\section*{Hydrogen leaving Ni(111): rate constants from remaining coverages}

I want the pairing rate constant, the starting coverages and the Arrhenius parameters for hydrogen leaving Ni(111) as H$_2$, using coverages read after isothermal anneals. The readings are made for this exercise and rounded as data are, so the inferred parameters belong to them and are not measured properties of nickel.

Coverage $\theta$ means adsorbed H atoms per surface Ni atom. Runs A and B were annealed at 320 K from different, unrecorded starting coverages:

\begin{center}
\begin{tabular}{rcc}
$t$ (s) & $\theta$, run A & $\theta$, run B\\ \hline
60 & 0.527 & 0.284\\
200 & 0.290 & 0.200\\
600 & 0.129 & 0.105\\
2000 & 0.044 & 0.041
\end{tabular}
\end{center}

Run C was annealed at 340 K, also from an unrecorded start:

\begin{center}
\begin{tabular}{rc}
$t$ (s) & $\theta$, run C\\ \hline
10 & 0.480\\
30 & 0.269\\
80 & 0.126
\end{tabular}
\end{center}

Each coverage carries an independent, zero-mean error of standard deviation $\sigma=0.002$, rounding included. Each of the two reported temperatures carries an independent error of standard deviation $\sigma_T=0.5$ K; A and B share theirs. I keep the readings at 2000 s out of the fit, to test it afterwards.

\section*{Rate law and its tail}

My premises are randomly placed atoms on equivalent sites, a rate constant independent of coverage, no return of H$_2$, no exchange with the bulk, and a fixed temperature from $t=0$. Pairing then gives
\begin{equation}
\frac{d\theta}{dt}=-k\theta^2 .
\label{rate}
\end{equation}
Here $k$ counts atoms lost. Each desorption event removes two, so the number of H$_2$ molecules leaving per surface Ni atom and unit time is $k\theta^2/2$.

Dividing by $-\theta^2$ and integrating from $\theta_0>0$ gives
\begin{equation}
\frac1\theta=\frac1{\theta_0}+kt,
\qquad
\theta=\frac{\theta_0}{1+k\theta_0t}.
\label{line}
\end{equation}
A plot of $1/\theta$ against $t$ is a straight line: its slope is $k$, and its intercept $b=1/\theta_0$ holds the history. For $k\theta_0t\gg1$ the history drops out at leading order:
\begin{equation}
\theta\simeq\frac1{kt},
\qquad
\frac{1/(kt)}{\theta}=1+\frac1{k\theta_0t}.
\label{tail}
\end{equation}
The second relation is exact within the model. It shows that $1/(kt)$ lies above the remainder at every finite time. The sensitivity to the start is
\begin{equation}
\frac{\partial\theta}{\partial\theta_0}=\frac1{(1+k\theta_0t)^2},
\end{equation}
which falls as $t^{-2}$ in the tail, while $\theta$ itself falls as $t^{-1}$.

Before fitting, I check the order of the reaction. If run A were first order, $\ln\theta$ would fall at a constant rate. Its first three readings give 0.00427 s$^{-1}$ over the first interval and 0.00203 s$^{-1}$ over the second. With the shared middle reading taken into account, the difference is 27 standard errors. I reject first order and go on with \eqref{line}.

\section*{Fitting the reciprocals}

A small reading error $\varepsilon$ changes $1/\theta$ by $-\varepsilon/\theta^2$. The reciprocal therefore has variance $\sigma^2/\theta^4$, and its weight is proportional to $\theta^4$. An unweighted line would give the late, noisy reciprocals too much say.

For runs $r$ at one temperature I minimise
\begin{equation}
\chi^2=\frac1{\sigma^2}\sum_r\sum_{i\in r}\theta_i^4
\left(\frac1{\theta_i}-b_r-kt_i\right)^2
\end{equation}
with one slope and a separate intercept for each run. Define
\begin{equation}
S_r=\sum_{i\in r}\theta_i^4,\qquad
\bar t_r=\frac1{S_r}\sum_{i\in r}\theta_i^4t_i,\qquad
Q_r=\sum_{i\in r}\theta_i^4(t_i-\bar t_r)^2 .
\end{equation}
Setting the derivative with respect to $b_r$ to zero gives
\begin{equation}
b_r=\frac1{S_r}\sum_{i\in r}\theta_i^3-k\bar t_r .
\end{equation}
I insert this and set the derivative with respect to $k$ to zero:
\begin{equation}
k=\frac{\sum_r\sum_{i\in r}\theta_i^3(t_i-\bar t_r)}{\sum_rQ_r}.
\label{kfit}
\end{equation}

Now the errors. The weights also contain the readings, but for error-free data any set of positive weights returns the same $k$ and $b_r$. A change of weights therefore has no first-order effect. What remains is the error of the reciprocals, which gives
\begin{equation}
\sigma_k^2=\frac{\sigma^2}{\sum_rQ_r},\qquad
\sigma_{b_r}^2=\sigma^2\left(\frac1{S_r}+\frac{\bar t_r^2}{\sum_qQ_q}\right),\qquad
\sigma_{\theta_{0,r}}=\theta_{0,r}^2\sigma_{b_r}.
\label{errors}
\end{equation}
The two terms in $\sigma_{b_r}^2$ add without a cross term: the weighted mean of the reciprocals is uncorrelated with the slope because $\sum_{i\in r}\theta_i^4(t_i-\bar t_r)=0$. These formulas hold to first order in $\sigma/\theta_i$.

Fitted separately, A gives $k=0.01099\pm0.00014$ s$^{-1}$ and B gives $0.01089\pm0.00027$ s$^{-1}$. They differ by less than their combined standard error, so I use one slope for both:
\begin{equation}
k(T_1)=0.01096\pm0.00012\ \mathrm{s^{-1}} .
\end{equation}
The starting coverages follow from the intercepts:
\begin{equation}
\theta_{0,A}=0.806\pm0.007,\qquad
\theta_{0,B}=0.350\pm0.003.
\end{equation}
Six readings and three parameters leave an expected $\chi^2$ of 3; I find 2.0. Run C on its own gives
\begin{equation}
k(T_2)=0.0825\pm0.0011\ \mathrm{s^{-1}},\qquad
\theta_{0,C}=0.795\pm0.010.
\end{equation}

\section*{The readings I kept back}

At 2000 s the fit predicts $\theta=0.0432$ for A and 0.0404 for B. Both held-back readings agree with these within $\sigma$. The difference between the runs obeys
\begin{equation}
\theta_A-\theta_B=\left(\frac1{\theta_{0,B}}-\frac1{\theta_{0,A}}\right)\theta_A\theta_B ,
\end{equation}
and has shrunk from 0.456 at the start to 0.0028. The common tail value $1/(kt)$ is 0.0456.

Coverage $\theta$ is plotted against annealing time $t$ at 320 K, with the jointly fitted $k=0.01096$ s$^{-1}$ and starting coverages $\theta_{0,A}=0.806$ and $\theta_{0,B}=0.350$ held fixed. The two fitted curves draw together and approach the common tail $1/(kt)$ from below. The last reading of each run, at 2000 s, was kept out of the fit and still falls close to its curve.

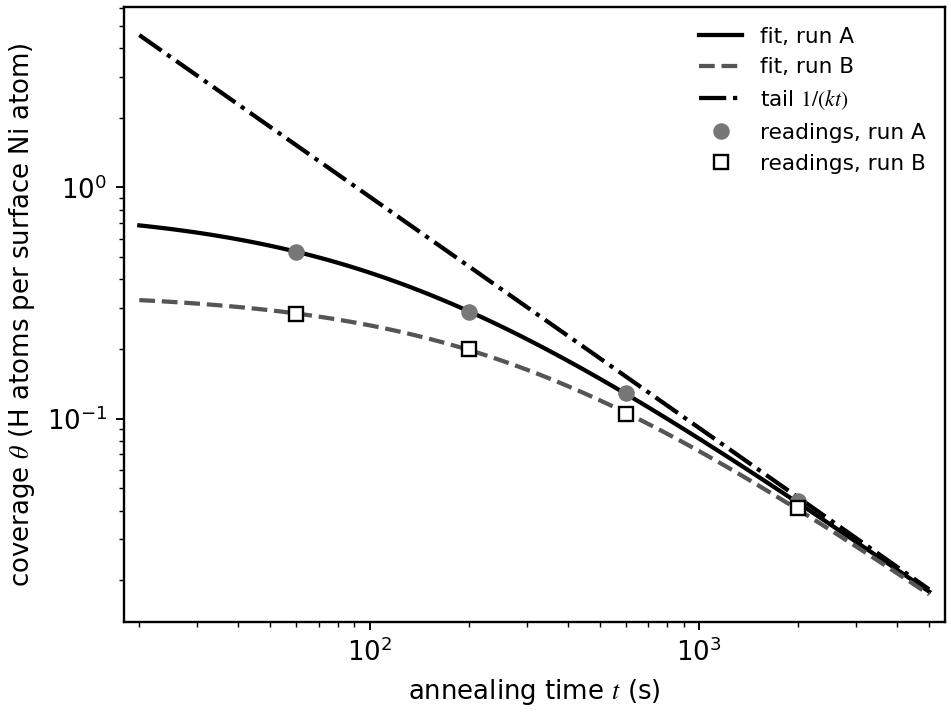

Could I have skipped the fit and read $k$ from the tail alone? The estimate $k_{\rm tail}=1/(\theta t)$ has, by \eqref{line}, the systematic excess
\begin{equation}
k_{\rm tail}-k=\frac1{\theta_0t}.
\end{equation}
At 2000 s this is 5.7\% of $k$ for A and 13\% for B. The random errors, $\sigma/(\theta^2t)$, are 4.7\% and 5.4\% of $k$. In both runs the forgotten start costs more than the noise.

Nor does waiting longer cure the noise. With $x=k\theta_0t$, a single reading gives
\begin{equation}
\frac{\sigma}{\theta^2t}=\frac{\sigma k}{\theta_0}\frac{(1+x)^2}{x}.
\end{equation}
The derivative of the last factor is $1-1/x^2$, so the minimum is at $x=1$, where half the starting coverage remains. If the start is known, that is the best single moment to read $k$. The tail forgets the start, but it also measures $k$ less and less precisely.

\section*{Activation energy and prefactor}

I take one Arrhenius law for both temperatures, $k=\nu\exp[-E/(k_{\rm B}T)]$, with constant $E$ and $\nu$. Write $u_i=1/T_i$, $L_i=\ln(k_i\,\mathrm{s})$ and $D=u_1-u_2$. Two equations in two unknowns give
\begin{equation}
E=k_{\rm B}\frac{L_2-L_1}{D},\qquad
\ln(\nu\,\mathrm{s})=\frac{u_1L_2-u_2L_1}{D}.
\end{equation}
If the sample is hotter than reported by $\delta T$, then $L_i$ is shifted by $E\,\delta T/(k_{\rm B}T_i^2)$. Each log rate constant, assigned to its reported temperature, therefore has the variance
\begin{equation}
s_i^2=\left(\frac{\sigma_{k_i}}{k_i}\right)^2+
\left(\frac{E\sigma_T}{k_{\rm B}T_i^2}\right)^2 .
\end{equation}
The two log rate constants have independent errors, so
\begin{equation}
\sigma_E=\frac{k_{\rm B}}D\sqrt{s_1^2+s_2^2},\qquad
\sigma_{\ln\nu}=\frac1D\sqrt{u_1^2s_2^2+u_2^2s_1^2}.
\end{equation}
The result is
\begin{equation}
E=0.946\pm0.035\ \mathrm{eV},\qquad
\ln(\nu\,\mathrm{s})=29.8\pm1.2.
\end{equation}
The coverage errors alone would give $\sigma_E=0.008$ eV, so thermometry sets most of the uncertainty. What hurts is the independent part of the temperature error. An offset $\delta T$ common to both temperatures changes the inferred energy by
\begin{equation}
\delta E=E\left(\frac1{T_1}+\frac1{T_2}\right)\delta T
\end{equation}
to first order. For an offset of 0.5 K that is 0.30\% of $E$, against 3.7\% from the independent errors and noise.

\section*{An anneal that needs no starting coverage}

I now ask how long to anneal at 330 K so that no more than $\theta_f=0.01$ remains, whatever the start. By \eqref{tail}, $\theta<1/(kt)$, so it is enough to wait
\begin{equation}
t_f=\frac1{k(T_3)\theta_f}.
\end{equation}

The error needs care. The errors of $E$ and $\ln\nu$ have a correlation coefficient of 0.9995, and adding them as if independent would badly overstate the error of $k$. Eliminating both parameters, with $u=1/T_3$, gives
\begin{equation}
\ln[k(T_3)\,\mathrm{s}]=\frac{(u-u_2)L_1+(u_1-u)L_2}{D},
\end{equation}
and hence
\begin{equation}
\sigma_{\ln k}^2=\frac{(u-u_2)^2s_1^2+(u_1-u)^2s_2^2}{D^2}.
\end{equation}
The standard error of $\ln k(T_3)$ is 0.037; ignoring the correlation would have given 1.7. The new anneal also has its own independent temperature error $\sigma_T$, so
\begin{equation}
\left(\frac{\sigma_{t_f}}{t_f}\right)^2=\sigma_{\ln k}^2+
\left(\frac{E\sigma_T}{k_{\rm B}T_3^2}\right)^2 .
\end{equation}
With $k(T_3)=0.0310$ s$^{-1}$ I get $t_f=3230$ s, with a relative standard error of 6.2\%. No starting coverage enters this time. Knowing $\theta_0$ would shorten it by the fraction $\theta_f/\theta_0$, which for the start of run A is 1.2\%.